Confinement by a single charge above the channel

A fixed positive charge above a quantum well attracts the electrons of the well and can bind one of them without any gate. This page derives the potential of such an accidental dot, its confinement frequency ω₀, and the condition under which its levels are those of a harmonic oscillator. For a charge e at height h above the carrier plane the result is

  ω₀² = e²/(4π ε m h³),

where m is the in-plane mass of the electron and ε is the permittivity through which the charge acts. For a charge on the surface of the stack, ε is the mean of the permittivities on the two sides of that surface. The lowest levels are oscillator levels when the length ℓ = √(ħ/(mω₀)) is much smaller than h. We bound the error of this statement from both sides, expand it in ℓ²/h², and evaluate it for a model of a Si/SiGe well.

1. Premises and conventions

We use SI units. The elementary charge is e > 0, the vacuum permittivity is ε₀, and ħ is the reduced Planck constant. The letter h denotes a height throughout.

P1. Geometry. A flat surface at z = 0 separates a semiconductor stack (z < 0) from an insulating medium (z > 0). Each fills its half space and is a linear, uniform, isotropic dielectric. The static relative permittivities are ε_s for the stack and ε_t for the medium on top. Cap, barrier and well share the one value ε_s.

P2. Source. A point charge +e is fixed on the surface, at the origin.

P3. No screening by free charge. There is no metal gate, no electron gas and no other charge nearby. The word "unscreened" has this meaning here; the polarisation of the two dielectrics is included.

P4. Carrier. One electron, of charge −e, moves in the plane z = −h. The well holds it in that plane, and the thickness of the well is set to zero. The motion in the plane is described by an envelope function with an isotropic, constant effective mass m.

P5. Internal labels. There is no magnetic field, and nothing couples the orbital motion to spin or valley. These labels are left out, so every degeneracy counted below is orbital.

Positions in the plane are given by polar coordinates r and θ, with r = 0 directly below the charge. The zero of energy is that of an electron at rest in the plane, infinitely far from the charge. Bound states therefore have negative energy.

2. The potential in the carrier plane

Let D = √(r² + z²) be the distance from the charge. We try the electrostatic potential φ = A/D, with the same constant A in both half spaces, and check the conditions of electrostatics in turn.

First, 1/D obeys Laplace's equation away from the origin and vanishes at infinity. Second, φ is continuous across the surface, because the same expression holds on both sides. Third, the normal component of the displacement field must be continuous across the surface away from the charge. The derivative ∂φ/∂z = −Az/D³ vanishes at z = 0, so this component is zero on both sides, whatever the two permittivities are.

Gauss's law fixes A. On a sphere of radius D around the charge the field is radial and has magnitude A/D². Each hemisphere has area 2πD² and lies in one medium, so the flux of the displacement field is

  2πD² ε₀ε_s A/D² + 2πD² ε₀ε_t A/D² = 2π ε₀ (ε_s + ε_t) A.

This flux must equal e. All conditions are then met, and by the uniqueness theorem of electrostatics the potential is

  φ = e/(4π ε D),  with  ε = ε₀ (ε_s + ε_t)/2.  (1)

Setting ε_t = ε_s gives ε = ε₀ε_s, the case of a charge buried in one uniform medium. Everything below covers both cases through the single constant ε.

The electron also polarises the surface and interacts with this polarisation. Because the media are linear, that self-energy adds to the interaction with the fixed charge. Because the geometry of P1 is unchanged by a shift along the surface, it depends on the depth of the electron and is independent of r. It is a constant in the carrier plane and is absorbed in our zero of energy.

The potential energy of the electron is therefore −eφ, taken at z = −h:

  V(r) = −e²/(4π ε √(r² + h²)) = −U/√(1 + r²/h²),  with  U = e²/(4π ε h).  (2)

The well has its minimum −U at r = 0. It is smooth there, because the electron never comes closer to the charge than h. For r ≫ h it approaches the Coulomb form −e²/(4π ε r).

3. The confinement frequency

Write s = r²/h² and f(s) = (1 + s)^(−1/2), so that V = −U f(s). The first three derivatives of f at s = 0 are −1/2, 3/4 and −15/8. The Taylor series, which converges for s < 1, is

  f(s) = 1 − s/2 + (3/8)s² − (5/16)s³ + …  (3)

Inserting it in (2) gives, for r < h,

  V(r) = −U + U r²/(2h²) − (3/8) U r⁴/h⁴ + (5/16) U r⁶/h⁶ − …  (4)

The first two terms form a parabola. We define ω₀ by writing this parabola as V_par(r) = −U + mω₀²r²/2. Comparing the coefficients of r² gives mω₀² = U/h², and with U from (2),

  ω₀² = e²/(4π ε m h³).  (5)

The power h³ can be read from the force. The attraction has magnitude e²/(4π ε (r² + h²)), and its component along the plane is the fraction r/√(r² + h²) of this. For r ≪ h the magnitude supplies 1/h² and the fraction supplies r/h. The restoring force is then e²r/(4π ε h³) = mω₀²r, in agreement with (5).

One further property of f is needed later. Its second derivative, (3/4)(1 + s)^(−5/2), is positive for all s ≥ 0, so f lies on or above its tangent 1 − s/2. Multiplying by −U reverses the inequality:

  V(r) ≤ V_par(r) for all r.  (6)

Unlike the series (4), this statement also holds for r ≥ h. The true well is nowhere higher than the parabola.

4. The single parameter of the problem

The envelope function ψ obeys the Schrödinger equation −(ħ²/2m)∇²ψ + Vψ = Eψ in the plane. We introduce the oscillator length and its squared ratio to the height,

  ℓ = √(ħ/(mω₀)),  λ = ℓ²/h².  (7)

The definition of ℓ gives ħω₀ = mω₀²ℓ². With mω₀² = U/h² this becomes

  ħω₀ = λU.  (8)

The same definition also gives ħω₀ = ħ²/(mℓ²) = ħ²/(mh²λ). Equating the two expressions yields λ² = ħ²/(mh²U). In terms of the effective Bohr radius a = 4π ε ħ²/(m e²), this reads

  λ = √(a/h),  or equivalently  ℓ = (a h³)^(1/4).  (9)

Three conditions are thus the same condition: the oscillator length is small against the height, the quantum ħω₀ is small against the depth U, and the height is large against a. Raising the charge makes the dot wider, since ℓ grows as h^(3/4), and softer, since ω₀ falls as h^(−3/2). It also reduces the ratio ℓ/h, which falls as h^(−1/4).

The potential is independent of θ, so angular momentum is conserved. We put ρ = r/ℓ and ψ = R(ρ) exp(±iMθ) with M = 0, 1, 2, …; for M > 0 the two signs give states of equal energy. We measure the energy from the bottom of the well in units of ħω₀, writing E = −U + ħω₀w. Dividing the Schrödinger equation by ħω₀ and using (8) gives

  K R = w R,  with  K R = −(1/2)(R″ + R′/ρ − M²R/ρ²) + v(ρ) R.  (10)

A prime denotes d/dρ. Since r²/h² = λρ², the scaled potential is

  v(ρ) = [1 − (1 + λρ²)^(−1/2)]/λ = ρ²/2 − (3/8)λρ⁴ + (5/16)λ²ρ⁶ − …  (11)

The closed form holds for all ρ, and the series for λρ² < 1. The operator K is symmetric for integrals taken with the weight ρ dρ. Mass, permittivity and height enter the scaled problem through λ and through nothing else.

At large ρ the potential v tends to 1/λ, which is the threshold E = 0. There is a bound state for every M. To see this, take the trial function ρ^M exp(−bρ²/2) and let b become small. Its mean kinetic energy is proportional to b, while the mean of v − 1/λ is negative and proportional to √b in this limit. For small enough b the mean of K is therefore below 1/λ, and the variational principle guarantees a level below threshold.

We write w_M for the lowest eigenvalue at given M, and E_M = −U + ħω₀w_M for its energy. The centrifugal term M²/(2ρ²) grows with M, so w_M grows with M and E₀ is the ground state. We define the orbital splitting as Δ = E₁ − E₀.

5. Levels of the parabolic dot

For λ → 0 at fixed ρ, the potential (11) becomes ρ²/2. Substitute R = ρ^M exp(−ρ²/2) L(t), with t = ρ², in (10). The equation for L is

  t d²L/dt² + (M + 1 − t) dL/dt + nL = 0,  with  n = (w − M − 1)/2.

This is the associated Laguerre equation. Its solution that is regular at t = 0 grows like exp(t), up to a power of t, and makes R non-normalisable unless n is one of 0, 1, 2, …. For those values the power series ends and L is a polynomial of degree n. Hence w = 2n + M + 1, and with the shell number N = 2n + M,

  E = −U + (N + 1) ħω₀.  (12)

Shell N contains the angular momenta −N, −N + 2, …, N in units of ħ, which makes N + 1 orbitals. The lowest state at each M has n = 0 and the radial function ρ^M exp(−ρ²/2). In the parabola, therefore, w_M = M + 1 and Δ = ħω₀.

By the virial theorem, half of the oscillator energy is potential energy. The mean of ρ² is then w, so the mean of r² in shell N is (N + 1)ℓ². The state lies mainly in the region r ≪ h, where the first two terms of (4) dominate, if (N + 1)λ ≪ 1. Conversely, (8) shows that the energy (12) is positive when (N + 1)λ > 1, and such a level cannot stand for a bound state of (2).

6. Bounds that prove the condition ℓ ≪ h

Every oscillator state has a tail at r > h, where the series (4) diverges. We now control the levels w_M by an argument that does not use the series.

Upper bound. Take the oscillator function ρ^M exp(−ρ²/2) as a trial function for K. With the potential ρ²/2 its mean energy is M + 1. By (6), replacing ρ²/2 with v cannot raise this mean. The variational principle gives w_M ≤ M + 1.

Local energy. For the lower bound, consider a positive function of the form

  χ(ρ) = ρ^M exp(−∫ G dρ),

where the integral runs from 0 to ρ, and G(ρ) vanishes at the origin and is such that χ decays at least exponentially. Differentiation gives χ′/χ = M/ρ − G and χ″/χ = (M/ρ − G)² − M/ρ² − G′. When these are inserted in (10), all terms in 1/ρ² cancel. What remains is the local energy w_L = (Kχ)/χ:

  w_L(ρ) = v + (1/2)[G′ + (2M + 1)G/ρ − G²].  (13)

Let R be the eigenfunction that belongs to w_M. It is the lowest state of a Sturm–Liouville problem, so it has no node and can be taken positive. Both R and χ behave as ρ^M at the origin and decay at infinity, so integration by parts leaves no boundary terms. We may therefore move K from R to χ:

  w_M ∫ Rχ ρ dρ = ∫ (KR) χ ρ dρ = ∫ R (Kχ) ρ dρ = ∫ w_L Rχ ρ dρ,

with all integrals from 0 to ∞. Thus w_M is an average of w_L with the positive weight Rχρ. An average cannot lie below the smallest value averaged, so

  w_M ≥ minimum over ρ of w_L(ρ).  (14)

Choice of χ. Define u = (1 + λρ²)^(−1/2), which falls from 1 at the origin towards 0 at infinity. Choose G = kρu with a constant k > 0. The resulting χ is proportional to ρ^M exp(−k√(1 + λρ²)/λ), whose exponential factor is Gaussian near the centre and a simple exponential far away. From u′ = −λρu³ and λρ²u² = 1 − u² we obtain

  G′ = ku³,  G/ρ = ku,  G² = k²(1 − u²)/λ,  v = (1 − u)/λ.

Equation (13) becomes a cubic polynomial in u,

  w_L = (1 − u)/λ + (k/2)[u³ + (2M + 1)u] − k²(1 − u²)/(2λ).

Rearranged in powers of 1 − u, it reads

  w_L = (M + 1)k + (1 − u)[1 − k² − (M + 2)λk]/λ + (k/2)(1 − u)²(k/λ + u + 2).  (15)

The last term is non-negative for 0 < u ≤ 1. The middle term vanishes if k is the positive root of k² + (M + 2)λk − 1 = 0, which is

  k_M = √(1 + q²) − q,  with  q = (M + 2)λ/2.  (16)

For this k the minimum of w_L is (M + 1)k_M, reached at u = 1. Combining (14) with the upper bound gives, for every λ > 0,

  (M + 1) k_M ≤ w_M ≤ M + 1.  (17)

Since √(1 + q²) ≥ 1, we have k_M ≥ 1 − q. Dividing (17) by M + 1 then gives

  1 − (M + 2)λ/2 ≤ (E_M + U)/[(M + 1)ħω₀] ≤ 1.  (18)

The height of the level above the bottom of the well thus falls short of its oscillator value by a fraction no greater than (M + 2)λ/2. For the ground state the fractional shortfall is at most λ = ℓ²/h².

The splitting is Δ = ħω₀(w₁ − w₀). Its lower bound follows from the smallest allowed w₁ and the largest allowed w₀, and its upper bound from the opposite choice:

  1 − 3λ ≤ 2k₁ − 1 ≤ Δ/(ħω₀) ≤ 2 − k₀ ≤ 1 + λ.  (19)

So Δ differs from ħω₀ by at most the fraction 3ℓ²/h², and ℓ ≪ h is sufficient for the oscillator description of these levels. In the opposite regime the description fails. Both E₀ and E₁ lie between −U and 0, so Δ < U, and (8) gives Δ/(ħω₀) < 1/λ. This ratio tends to zero for ℓ ≫ h.

7. Corrections in powers of λ

The bounds limit the size of the error. Its leading coefficients follow from perturbation theory in λ, which we carry out order by order without assuming that the series converges.

If χ is itself the nodeless eigenfunction, its local energy equals w_M at every ρ. Equation (13) then becomes an equation for G:

  G′ + (2M + 1)G/ρ − G² + 2v = 2w_M.

Insert the series (11) for v, together with

  G = ρ + λG₁ + λ²G₂ + …,  w_M = M + 1 + λc₁ + λ²c₂ + …

At order λ⁰ both sides equal 2(M + 1). For the higher orders, define the linear operation T[y] = y′ + (2M + 1)y/ρ − 2ρy. Collecting the terms in λ and in λ² gives

  T[G₁] = 2c₁ + (3/4)ρ⁴,
  T[G₂] = 2c₂ + G₁² − (5/8)ρ⁶.

The solution of T[y] = 0 is a multiple of ρ^(−2M−1) exp(ρ²). It is singular at the origin and grows faster than any power, so it is excluded. On odd powers the operation acts as

  T[ρ^(2p+1)] = 2(M + p + 1)ρ^(2p) − 2ρ^(2p+2),

so both equations can be solved with odd polynomials, working down from the highest power.

First order. Put G₁ = α₃ρ³ + α₁ρ. The terms in ρ⁴, ρ² and ρ⁰ give

  −2α₃ = 3/4,
  2(M + 2)α₃ − 2α₁ = 0,
  2(M + 1)α₁ = 2c₁.

Hence α₃ = −3/8, α₁ = −(3/8)(M + 2) and c₁ = −(3/8)(M + 1)(M + 2). This c₁ is also the mean of −(3/8)ρ⁴ in the oscillator state, where the mean of ρ⁴ is (M + 1)(M + 2).

Second order. The first-order result gives G₁² = (9/64)[ρ⁶ + 2(M + 2)ρ⁴ + (M + 2)²ρ²]. Put G₂ = β₅ρ⁵ + β₃ρ³ + β₁ρ. The terms in ρ⁶, ρ⁴, ρ² and ρ⁰ give

  −2β₅ = 9/64 − 5/8,
  2(M + 3)β₅ − 2β₃ = (9/32)(M + 2),
  2(M + 2)β₃ − 2β₁ = (9/64)(M + 2)²,
  2(M + 1)β₁ = 2c₂.

Solving in this order, β₅ = 31/128, β₃ = (13M + 57)/128, β₁ = (M + 2)(4M + 39)/128 and c₂ = (M + 1)β₁. The levels are therefore

  w_M = (M + 1)[1 − (3/8)(M + 2)λ + (M + 2)(4M + 39)λ²/128 + …].  (20)

The two lowest are w₀ = 1 − (3/4)λ + (39/64)λ² + … and w₁ = 2 − (9/4)λ + (129/64)λ² + …. Their difference gives

  Δ = ħω₀ [1 − (3/2)λ + (45/32)λ² + …].  (21)

The leading correction reduces the splitting. The M = 1 state has three times the mean ρ⁴ of the ground state, so the negative quartic term lowers it three times as much.

8. Levels of the full potential

For a given λ the levels can be computed without expanding v, by the Rayleigh–Ritz method. We use radial functions proportional to ρ^M exp(−b_i ρ²/2), each normalised with the weight ρ dρ. The product of two of them, times ρ, is proportional to ρ^(2M+1) exp(−(b_i + b_j)ρ²/2). Integrating it gives the overlap

  S_ij = [2√(b_i b_j)/(b_i + b_j)]^(M+1).

Every other matrix element is S_ij times a mean taken with this product as the weight.

For the kinetic part, put G = b_j ρ in (13). The kinetic operator then multiplies function j by (M + 1)b_j − b_j²ρ²/2. The mean of ρ² is 2(M + 1)/(b_i + b_j), so the mean of this factor is (M + 1)b_i b_j/(b_i + b_j).

For the potential part, change the variable to s = λρ² and write η = (b_i + b_j)/(2λ). The weight becomes s^M exp(−ηs) ds, and the mean of (1 + s)^(−1/2) is

  g_M(η) = (η^(M+1)/M!) ∫ s^M exp(−ηs) (1 + s)^(−1/2) ds,

with s running from 0 to ∞. For M = 0, the substitution y² = η(1 + s) turns the integral into a complementary error function. For M = 1, the extra factor s is produced by differentiating with respect to η, so that g₁ = −η² d(g₀/η)/dη. The results are

  g₀ = √(πη) exp(η) erfc(√η),  g₁ = η + (1/2 − η) g₀.  (22)

The matrix of K is thus

  K_ij = S_ij [(M + 1) b_i b_j/(b_i + b_j) + (1 − g_M(η))/λ].  (23)

By the variational principle, the lowest root w of det(K_ij − wS_ij) = 0 is an upper bound on w_M. We take seven functions, with b_i = (3/2)^(i−4) for i = 0, …, 6. The set contains the oscillator function, b₄ = 1, so this bound is at least as tight as the upper bound in (17).

9. Numerical illustration: a charge on the cap above a Si/SiGe well

A charge +e sits on the cap surface, h = 40 nm above the well, and premises P1 to P5 hold. For the stack we take ε_s = 11.7, the compiled static dielectric constant of Si at 300 K (Ioffe Institute). Using this one value for the cap, the SiGe barrier and the well, at any temperature, is an assumption of the model. We also assume vacuum above the cap, ε_t = 1, and an in-plane mass m of 0.2 free-electron masses. The numbers below are results of this model.

Equation (1) gives ε = 6.35 ε₀. From (2), (5), (7) and (9) we obtain:

  depth of the well: U = 5.67 meV
  confinement frequency: ω₀ = 1.77 × 10¹² s⁻¹
  oscillator quantum: ħω₀ = 1.16 meV
  oscillator length: ℓ = 18.1 nm
  effective Bohr radius: a = 1.68 nm
  ratio of lengths: ℓ/h = 0.453
  expansion parameter: λ = 0.205

Because the charge lies on the surface, ω₀ is larger by the factor √(2ε_s/(ε_s + ε_t)) = 1.36 than for a charge at the same distance inside a uniform medium of relative permittivity ε_s.

The bounds (17) place the ground state between -4.72 and -4.51 meV, and the lowest M = 1 level between -3.95 and -3.35 meV. The successive treatments give the following energies, all in meV.

  Parabola, from (12):
    E₀ = -4.507,  E₁ = -3.345,  Δ = 1.162
  First order in λ, from (20):
    E₀ = -4.686,  E₁ = -3.881,  Δ = 0.805
  Second order in λ, from (20):
    E₀ = -4.656,  E₁ = -3.783,  Δ = 0.873
  Full potential, from (23):
    E₀ = -4.661,  E₁ = -3.799,  Δ = 0.862

The last entry corresponds to w₀ = 0.8673 and w₁ = 1.609, both inside the bounds (17). A finite-difference solution of (10) on a radial grid, extrapolated to zero step, reproduces both values to better than one part in a thousand.

Measured against the full potential, the parabola overestimates the splitting by 35 percent. The first-order value is 6.7 percent too low, and the second-order value is 1.3 percent too high. By (9), the first-order term (3/2)λ in (21) would fall to one tenth at a height of 378 nm, where ħω₀ would be 0.040 meV.

At h = 40 nm, the single charge of this model binds an electron by 4.66 meV. The dot it forms has an orbital splitting of 0.862 meV, which is 0.74 times the ħω₀ of (5) and corresponds to a temperature Δ/k_B = 10.0 K, with k_B the Boltzmann constant.

Compared with the parabola, for which Δ = ħω₀, the full potential (23) gives a smaller splitting at every height plotted, with ε_s = 11.7, ε_t = 1 and a mass of 0.2 free-electron masses held fixed. The ratio Δ/(ħω₀) approaches 1 only slowly as the charge is raised, because λ falls as h^(−1/2). The first-order form of (21) lies below the full result and the second-order form lies above it; the latter is already close at the marked height of 40 nm.

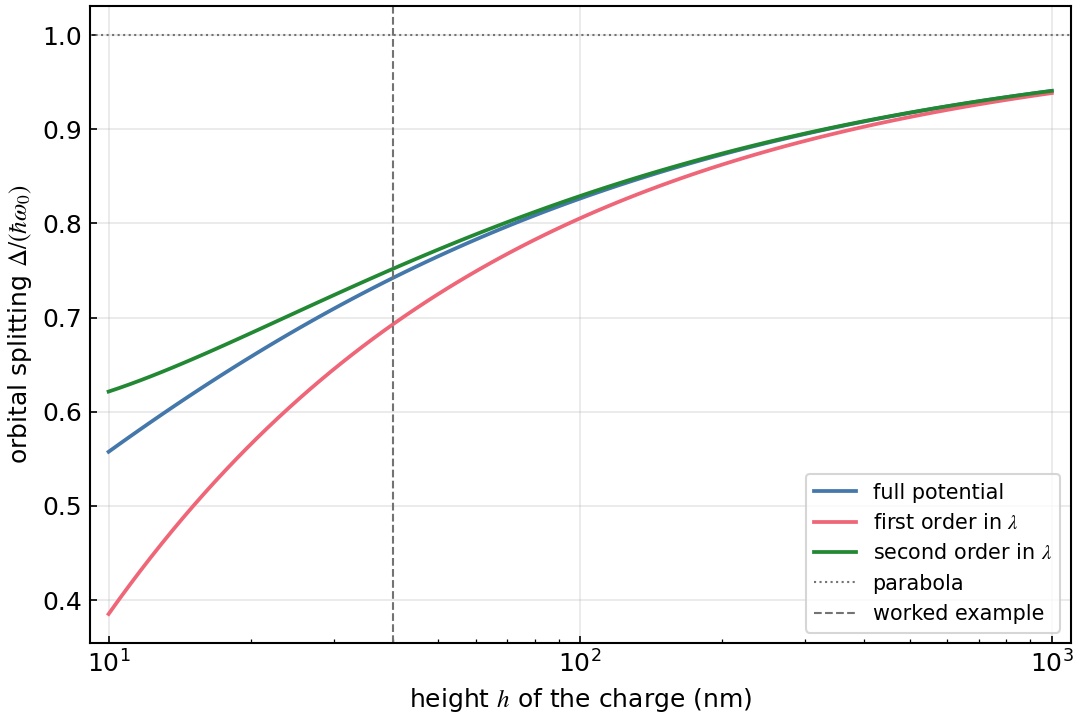

